For octahedral high-spin Co²⁺, the ground doublet has the weak-field g factor $g_0=\tfrac53 g_e+\tfrac23|\alpha|$, where $g_e$ is the free-electron value and $\alpha$ scales the orbital moment of the lowest cubic term, $^4T_1$. To find how far in field this formula carries, we diagonalized the spin-orbit and Zeeman energies together within that term. The green curve in Fig. 1 tests the formula for the splitting of the doublet, the thin curves for each level separately.

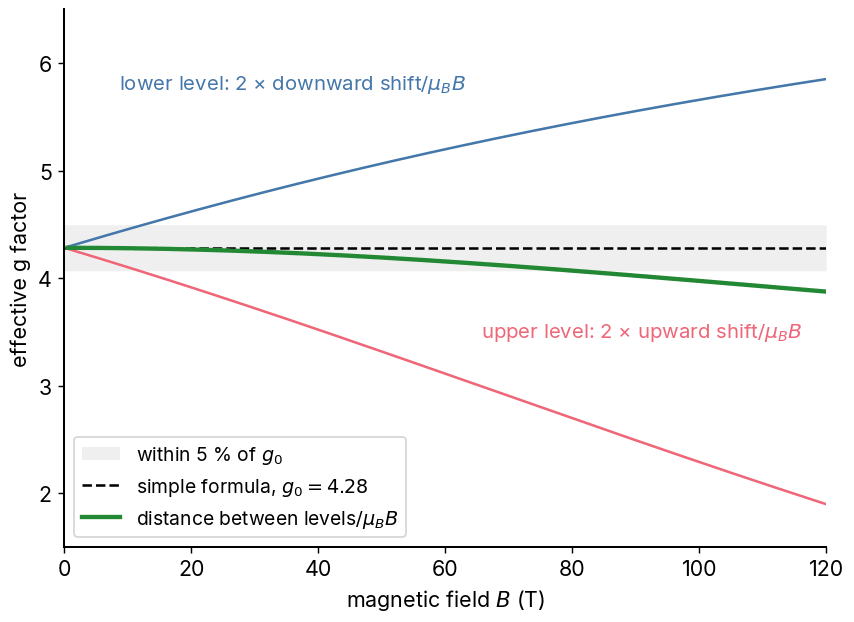

**Figure 1.** Effective g factors of the ground doublet against magnetic field $B$, from a model restricted to $^4T_1$ in a static cubic field (spin-orbit constant 60 meV, $|\alpha|=1.42$). Green: level distance divided by $\mu_BB$. Blue and salmon: twice the shift of the lower and upper level from their common zero-field energy, divided by $\mu_BB$. Dashed: $g_0$. Grey: $g_0\pm5\,\%$.

The splitting stays within 5 % of $g_0\mu_BB$ up to about 80 T. There it amounts to $4.07\times0.0579\times80\approx19$ meV, nearly half the zero-field gap of 42.5 meV to the next level. For the position of a single level the formula fails much sooner: the range ends where the thin curves cross the edges of the grey band.

The two ranges differ because the field mixes higher levels into the doublet. To second order in $B$ this lowers both members equally, so it cancels in their distance. At 20 T the thin curves are 0.7 apart, which corresponds to a common lowering of $(0.7/4)\mu_BB\approx0.2$ meV, while the green curve still lies almost on the dashed line. The formula therefore serves for the resonance energy between the two levels far beyond the fields where it serves for the shift of either one. These limits concern the field dependence only; admixture of higher terms, omitted here, raises the weak-field value itself to 4.44.